# Margin notes on Kato's cusp condition for arbitrary masses, charges and screening

Let two particles of masses $m_1,m_2$ and charges $q_1,q_2$ meet in a medium of relative permittivity $\varepsilon$, with no third particle at the meeting point. A stationary wave function then obeys

$$
\left.\frac{d\langle\psi\rangle}{dr}\right|_{r\to0^+}=\gamma\,\psi(0),\qquad
\gamma=\frac{\mu\,q_1q_2}{4\pi\varepsilon_0\varepsilon\hbar^2},\qquad
\mu=\frac{m_1m_2}{m_1+m_2}. \tag{1}
$$

Here $r$ is the separation of the pair and $\psi(0)$ is the value at contact. The brackets denote the average over the directions of the separation vector, with the pair's centre of mass and all other particles held fixed. Units are SI and charges carry their signs. In atomic units, where $\hbar$, $4\pi\varepsilon_0$, the free-electron mass $m_0$ and the elementary charge $q_0$ equal 1, the coefficient reads $\gamma=\mu q_1q_2/\varepsilon$. Notes 1 to 7 prove (1), and the later notes draw its consequences.

### 1. At "consider a Coulomb system": the premises

Take $N$ particles in three dimensions, at positions $\mathbf r_i$ and distances $r_{ij}=|\mathbf r_i-\mathbf r_j|$, with

$$
H=-\sum_i\frac{\hbar^2}{2m_i}\nabla_i^2+\sum_{i<j}\frac{\kappa_{ij}}{r_{ij}}+U,\qquad
\kappa_{ij}=\frac{q_iq_j}{4\pi\varepsilon_0\varepsilon}. \tag{2}
$$

- **P1.** The masses $m_i$ and the permittivity $\varepsilon$ are positive scalar constants.
- **P2.** The potential $U(\mathbf r_1,\dots,\mathbf r_N)$ is locally bounded, that is, bounded on each bounded region. It need not be continuous. $H$ does not act on spin, and $\psi$ denotes one spin component.
- **P3.** The function $\psi$ and its first derivatives are locally square integrable. The equation $H\psi=E\psi$ holds in the weak sense, that is, after integration against any smooth test function of compact support.
- **P4.** No third particle sits at the point where particles 1 and 2 meet.

Neither a power series in $r$ nor a finite value at contact is assumed. That $\psi(0)$ exists is part of what has to be shown.

### 2. At "the kinetic energy cancels the singularity": with what?

The cancelling term comes from the Laplacian of a distance. With $\mathbf n=\mathbf r/r$,

$$
\nabla r=\mathbf n,\qquad
\nabla^2r=\nabla\cdot\frac{\mathbf r}{r}=\frac3r-\frac{\mathbf r\cdot\mathbf r}{r^3}=\frac2r. \tag{3}
$$

A term linear in $r$ thus has a bounded gradient and a Laplacian of Coulomb form.

No delta function hides at the origin. To see this, cut out a ball of radius $\rho$ before integrating by parts against a test function. The flux of $\nabla r$ through its surface is $4\pi\rho^2$, so the surface terms vanish as $\rho\to0$, and (3) holds in the weak sense. Moreover $1/r$ is locally square integrable in three dimensions. By the Cauchy–Schwarz inequality and P3, the products $\psi/r_{ij}$ are therefore locally integrable, as the weak equation requires.

### 3. At "the reduced mass": where it enters

The distance $r_{ij}$ depends on two positions, so two kinetic operators act on it. By (3), $\nabla_i^2r_{ij}=\nabla_j^2r_{ij}=2/r_{ij}$. Define

$$
F=\sum_{i<j}\gamma_{ij}\,r_{ij},
$$

with constants $\gamma_{ij}=\gamma_{ji}$ still to be chosen. Collecting the two contributions of each pair gives

$$
\sum_i\frac{\hbar^2}{2m_i}\nabla_i^2F
=\sum_{i<j}\frac{\hbar^2}{2}\left(\frac1{m_i}+\frac1{m_j}\right)\frac{2\gamma_{ij}}{r_{ij}}
=\sum_{i<j}\frac{\hbar^2\gamma_{ij}}{\mu_{ij}\,r_{ij}}, \tag{4}
$$

where $1/\mu_{ij}=1/m_i+1/m_j$. The reduced mass appears because both partners contribute kinetic energy. The gradient of $F$ is a sum of unit vectors with constant weights, so it is bounded throughout configuration space:

$$
|\nabla_iF|\le\sum_{j\ne i}|\gamma_{ij}|. \tag{5}
$$

### 4. At "the divergent terms must cancel": carrying it out

Write $\psi=e^F\phi$. This defines $\phi$ and restricts nothing, since $e^F$ is positive. By (5), $\phi$ and its first derivatives are locally square integrable, like those of $\psi$. By Note 2 the product rule holds in the weak sense:

$$
\nabla_i^2\psi=e^F\left[\nabla_i^2\phi+2\nabla_iF\cdot\nabla_i\phi+\left(|\nabla_iF|^2+\nabla_i^2F\right)\phi\right].
$$

Insert this in $H\psi=E\psi$, divide by $e^F$ and use (4):

$$
-\sum_i\frac{\hbar^2}{2m_i}\left[\nabla_i^2\phi+2\nabla_iF\cdot\nabla_i\phi+|\nabla_iF|^2\phi\right]
+\sum_{i<j}\frac{\kappa_{ij}-\hbar^2\gamma_{ij}/\mu_{ij}}{r_{ij}}\,\phi+U\phi=E\phi. \tag{6}
$$

All Coulomb singularities now stand in the second sum. They disappear together for the choice

$$
\gamma_{ij}=\frac{\mu_{ij}\kappa_{ij}}{\hbar^2}, \tag{7}
$$

which is adopted from here on. In particular $\gamma_{12}$ is the $\gamma$ of (1). This does not yet prove (1), because $\phi$ might have a kink of its own that adds to the slope.

### 5. At "the remaining terms are regular": why they are

Introduce the scaled coordinates $\mathbf x_i=\sqrt{2m_i}\,\mathbf r_i/\hbar$, so that $(\hbar^2/2m_i)\nabla_i^2$ becomes the Laplacian in $\mathbf x_i$. Let $\nabla_x$ and $\Delta_x$ be the gradient and Laplacian in all $3N$ of them. With (7), equation (6) becomes

$$
\Delta_x\phi+\mathbf b\cdot\nabla_x\phi+c\,\phi=0,\qquad
\mathbf b=2\nabla_xF,\qquad c=|\nabla_xF|^2+E-U. \tag{8}
$$

Both coefficients are locally bounded, by (5) and P2.

The interior regularity theorem for elliptic equations now applies. It states that a weak solution of an equation of the form (8), locally square integrable together with its first derivatives, has continuous first derivatives if the real or complex coefficients $\mathbf b$ and $c$ are locally bounded.

The theorem follows from two repeated steps. If $\phi$ and $\nabla_x\phi$ lie locally in $L^p$, so does $\Delta_x\phi$ by (8), and the Calderón–Zygmund estimate puts all second derivatives in $L^p$. The Sobolev embedding then raises the exponent for $\phi$ and $\nabla_x\phi$. Starting from $p=2$, finitely many rounds reach $p>3N$, where the embedding makes $\nabla_x\phi$ continuous.

Hence

$$
\psi=e^F\phi,\qquad \phi\ \text{continuously differentiable}. \tag{9}
$$

The wave function is continuous, its value at contact is finite, and its kinks are carried by the known factor $e^F$. No separate assumption about the kinetic energy of the other particles was needed, because their Laplacians are part of $\Delta_x$.

### 6. At "fixed centre of mass": what moves and what does not

Put $M=m_1+m_2$, $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf R=(m_1\mathbf r_1+m_2\mathbf r_2)/M$. Then

$$
\mathbf r_1=\mathbf R+\frac{m_2}{M}\mathbf r,\qquad
\mathbf r_2=\mathbf R-\frac{m_1}{M}\mathbf r. \tag{10}
$$

Fix $\mathbf R$ and $\mathbf r_3,\dots,\mathbf r_N$, and regard $\psi$ as a function of $\mathbf r$. By P4 the distance $d$ from $\mathbf R$ to the nearest other particle is positive.

The terms of $F$ fall into three groups. The first is $\gamma r$. The second contains the distances $r_{1k}$ and $r_{2k}$ with $k\ge3$. For $r<d$ these do not vanish, because neither partner is farther than $r$ from $\mathbf R$, so they are smooth in $\mathbf r$. The third contains the distances among the other particles, which are constants even if some of them are zero. Absorbing the last two groups into $\phi$ gives

$$
\psi(\mathbf r)=e^{\gamma r}\chi(\mathbf r),\qquad \chi=e^{F-\gamma r}\phi, \tag{11}
$$

with $\chi$ continuously differentiable in the ball $r<d$.

### 7. At "take the spherical average": what it removes

Differentiate (11) along a ray $\mathbf r=r\mathbf n$:

$$
\frac{\partial\psi}{\partial r}=\gamma\psi+e^{\gamma r}\,\mathbf n\cdot\nabla\chi(r\mathbf n)
\;\longrightarrow\;\gamma\psi(0)+\mathbf n\cdot\mathbf w,\qquad \mathbf w=\nabla\chi(\mathbf 0). \tag{12}
$$

The limit $r\to0^+$ is uniform in $\mathbf n$, since $\nabla\chi$ is continuous. Integrating along the ray gives the local form

$$
\psi(\mathbf r)=\psi(0)\,(1+\gamma r)+\mathbf w\cdot\mathbf r+o(r), \tag{13}
$$

where $o(r)/r\to0$.

Now define $\langle\psi\rangle=(4\pi)^{-1}\int\psi(r\mathbf n)\,d\Omega$. The radial derivative is continuous and converges uniformly, so the derivative and the limit may both be taken under the integral. Opposite directions cancel, which gives $\langle\mathbf n\rangle=\mathbf 0$. Therefore

$$
\left.\frac{d\langle\psi\rangle}{dr}\right|_{r\to0^+}
=\gamma\psi(0)+\langle\mathbf n\rangle\cdot\mathbf w=\gamma\psi(0).
$$

This proves (1) under P1 to P4. The energy, the potential $U$ and the other particles affect $\psi(0)$ and $\mathbf w$, but they do not appear in $\gamma$.

Let $a_0=4\pi\varepsilon_0\hbar^2/(m_0q_0^2)$ be the Bohr radius. For two electrons in vacuum, $\mu=m_0/2$ and $\gamma=1/(2a_0)$. For an electron and a nucleus of charge $Zq_0$, $\gamma=-Z\mu/(m_0a_0)$, which tends to $-Z/a_0$ as the nuclear mass grows.

Equation (6) also shows what a wrong slope does. Take a trial function $\Psi=e^{gr}f$, with $f$ smooth and nonzero near a contact at which no other pair coincides. The same product rule gives

$$
\frac{H\Psi}{\Psi}=\frac{\kappa_{12}-\hbar^2g/\mu}{r}+\text{bounded terms}.
$$

This ratio stays bounded if and only if $g=\gamma$. A smooth trial function, such as a finite sum of Gaussians, has $g=0$ and leaves the whole Coulomb term uncancelled.

### 8. At "for example": two solved pairs

Take $N=2$ and a function independent of $\mathbf R$. The chain rule gives $\nabla_1=(m_1/M)\nabla_R+\nabla_r$ and $\nabla_2=(m_2/M)\nabla_R-\nabla_r$. The mixed derivatives cancel in the kinetic energy:

$$
\frac{\nabla_1^2}{m_1}+\frac{\nabla_2^2}{m_2}=\frac{\nabla_R^2}{M}+\frac{\nabla_r^2}{\mu}.
$$

The equation to solve is then $(\hbar^2/\mu)\left(-\tfrac12\nabla_r^2+\gamma/r\right)\psi+U\psi=E\psi$.

For attraction, $\gamma<0$, and $U=0$, substitution verifies the solution

$$
\psi=\left(1+\tfrac12\gamma r+\beta z\right)e^{\gamma r/2},\qquad E=-\frac{\hbar^2\gamma^2}{8\mu},
$$

with $z=r\cos\theta$ and any constant $\beta$. It is a mixture of the degenerate $2s$ and $2p$ states. Its slope at contact is $\gamma+\beta\cos\theta$, so the slope along one ray can take any value, while the average is $\gamma$. Its exponential decay constant is $|\gamma|/2$, which differs from the magnitude of the cusp coefficient.

For repulsion, $\gamma>0$, in the trap $U=\hbar^2\gamma^4r^2/(2\mu)$, substitution verifies

$$
\psi=(1+\gamma r)\,e^{-\gamma^2r^2/2},\qquad E=\frac{5\hbar^2\gamma^2}{2\mu}.
$$

The Gaussian factor starts at order $r^2$, and the slope at contact is again $\gamma$.

### 9. At "whatever the other particles do": why P4 is needed

The factorisation (9) did not use P4, so it also covers three particles at one point. Put particle 3, and no further particle, at $\mathbf R$. By (10), $r_{13}=m_2r/M$ and $r_{23}=m_1r/M$. These distances are now linear in $r$ and join the first group of Note 6. Repeating Note 7 gives (1) with $\gamma$ replaced by

$$
\Gamma=\gamma_{12}+\frac{m_2}{M}\gamma_{13}+\frac{m_1}{M}\gamma_{23}. \tag{14}
$$

The change of slope can be followed in the average of a single distance. Let particle 3 lie at distance $a$ from $\mathbf R$, and put $s=m_2r/M$. With $t$ the cosine of the angle between the two displacements from $\mathbf R$,

$$
\langle r_{13}\rangle=\frac12\int_{-1}^{1}\sqrt{a^2+s^2-2ast}\;dt=
\begin{cases}a+s^2/(3a),& s\le a,\\[2pt] s+a^2/(3s),& s\ge a.\end{cases}
$$

For $a>0$ the average starts quadratically in $r$, whereas for $a=0$ it is linear. The limits $r\to0$ and $a\to0$ of its slope do not commute.

### 10. At "bounded fields" and "screening": which permittivity?

A uniform electric field adds a locally bounded potential and is covered by P2. A static vector potential $\mathbf A$ replaces $-i\hbar\nabla_i$ by $-i\hbar\nabla_i-q_i\mathbf A(\mathbf r_i)$. For each particle this adds to $H$ the terms

$$
\frac{i\hbar q_i}{m_i}\mathbf A\cdot\nabla_i+\frac{i\hbar q_i}{2m_i}(\nabla_i\cdot\mathbf A)+\frac{q_i^2A^2}{2m_i}.
$$

Suppose that $\mathbf A$ and its divergence are locally bounded. Acting on $e^F\phi$, these terms then add locally bounded contributions to $\mathbf b$ and $c$ in (8). Thus (9) and (1) hold with the same $\gamma$.

Screening that depends on distance is handled in the same way. Consider the model interaction

$$
V(r)=\frac{q_1q_2}{4\pi\varepsilon_0r}\left[\frac1{\varepsilon_s}+\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)e^{-r/\ell}\right], \tag{15}
$$

whose permittivity passes from $\varepsilon_\infty$ at contact to $\varepsilon_s$ at large separation, over a length $\ell>0$. Rearranged, it reads

$$
V(r)=\frac{q_1q_2}{4\pi\varepsilon_0\varepsilon_\infty r}
-\frac{q_1q_2}{4\pi\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\frac{1-e^{-r/\ell}}{r}.
$$

Since $0\le1-e^{-r/\ell}\le r/\ell$, the last fraction is at most $1/\ell$. The second term is bounded and can be counted in $U$. Equation (1) therefore holds with $\varepsilon=\varepsilon_\infty$, whatever the values of $\ell$ and $\varepsilon_s$. The cusp is set by the permittivity that the interaction has at zero separation.

### 11. At "identical particles": the role of spin

For two identical spin-$\tfrac12$ fermions, exchange of positions is $\mathbf r\to-\mathbf r$ at fixed $\mathbf R$. Because $H$ does not act on spin, the spatial functions that multiply the pair's singlet and triplet spin states satisfy the Schrödinger equation separately.

The singlet function is even in $\mathbf r$. The odd term in (13) must vanish, so $\mathbf w=\mathbf 0$, and the slope is $\gamma\psi(0)$ along every ray, without averaging.

The triplet function is odd. Both $\psi(0)$ and $\langle\psi\rangle$ vanish, so (1) reduces to $0=0$, and (13) becomes $\psi=\mathbf w\cdot\mathbf r+o(r)$. For distinguishable partners, exchange symmetry imposes neither restriction.

### 12. In numbers: a model biexciton in Cu₂O

Model the biexciton by (2), with two electrons of charge $-q_0$ and two holes of charge $+q_0$, all treated as spin-$\tfrac12$ fermions. The isotropic masses are assumed parameters: $m_e/m_0$ = 1.0 and $m_h/m_0$ = 0.7. The permittivities are compiled values for Cu₂O, the static one $\varepsilon_s$ = 7.5 (Kavoulakis 1997) and the high-frequency one $\varepsilon_\infty$ = 7.11 (He 2017). The results rest on the assumed masses and belong to the model.

With $\mu_{eh}=m_em_h/(m_e+m_h)$ and $\mu_{hh}=m_h/2$, equation (1) gives

$$
\gamma_{eh}=-\frac{\mu_{eh}}{m_0}\frac1{\varepsilon a_0},\qquad
\gamma_{hh}=+\frac{m_h}{2m_0}\frac1{\varepsilon a_0}.
$$

The table lists these for constant screening by $\varepsilon_s$ and for the interaction (15), where Note 10 requires $\varepsilon=\varepsilon_\infty$.

| Quantity | Electron–hole | Hole–hole |
|---|---|---|
| $\mu/m_0$ | 0.412 | 0.350 |
| $\gamma$ in nm⁻¹, constant $\varepsilon_s$ | −1.04 | 0.882 |
| $1/\lvert\gamma\rvert$ in nm, constant $\varepsilon_s$ | 0.964 | 1.13 |
| $\gamma$ in nm⁻¹, interaction (15) | −1.09 | 0.930 |

Where P4 holds and $\psi(0)\ne0$, the slope of $\langle\psi\rangle/\psi(0)$ at $r\to0^+$ is negative for an electron and a hole, and positive for two holes in a singlet. Passing from constant screening to (15) increases the magnitude of both slopes by 5.5 %. Their ratio does not depend on the permittivity:

$$
\frac{\gamma_{hh}}{|\gamma_{eh}|}=\frac{m_e+m_h}{2m_e},
$$

which equals 0.850 for the assumed masses.

Finally, place one electron at the midpoint of the two holes, so that P4 fails. Equation (14) gives

$$
\Gamma=\gamma_{hh}+\gamma_{eh}=\gamma_{hh}\,\frac{m_h-m_e}{m_h+m_e}.
$$

With constant screening this is −0.156 nm⁻¹. The model's hole–hole cusp coefficient is thus 0.882 nm⁻¹ for every placement of the electrons away from the meeting point, and the slope changes sign when one electron sits on that point.

The passage from $\gamma_{hh}$ to $\Gamma$ can be followed with the average $\langle r_{13}\rangle$ of Note 9. The plot shows the slope of $\langle F\rangle$, keeping the terms $\gamma_{hh}r+\gamma_{eh}(r_{13}+r_{23})$ of the two holes and one electron, for three fixed distances $a$ of that electron from the holes' midpoint, with the assumed masses and constant screening by $\varepsilon_s$. Every curve starts from $\gamma_{hh}$ = 0.882 nm⁻¹ at contact and approaches $\Gamma$ = −0.156 nm⁻¹ for $r\gg2a$, so the range of positive slope shrinks to nothing as $a\to0$.

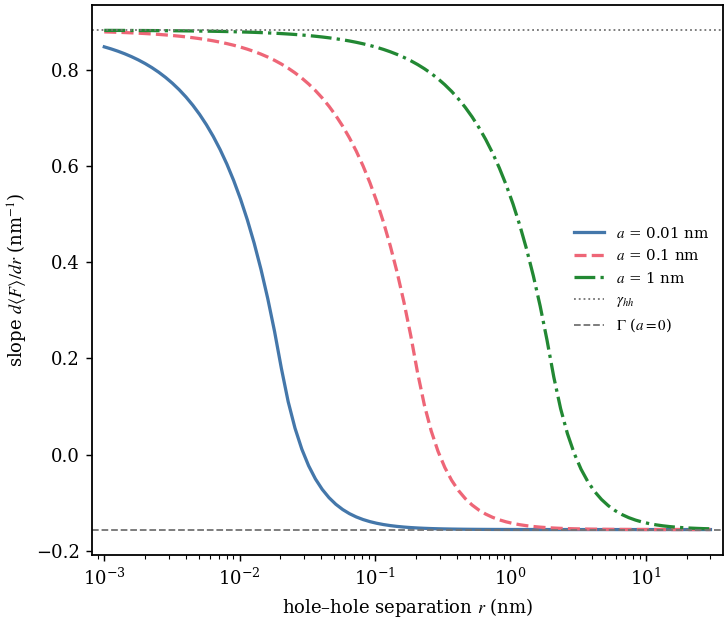

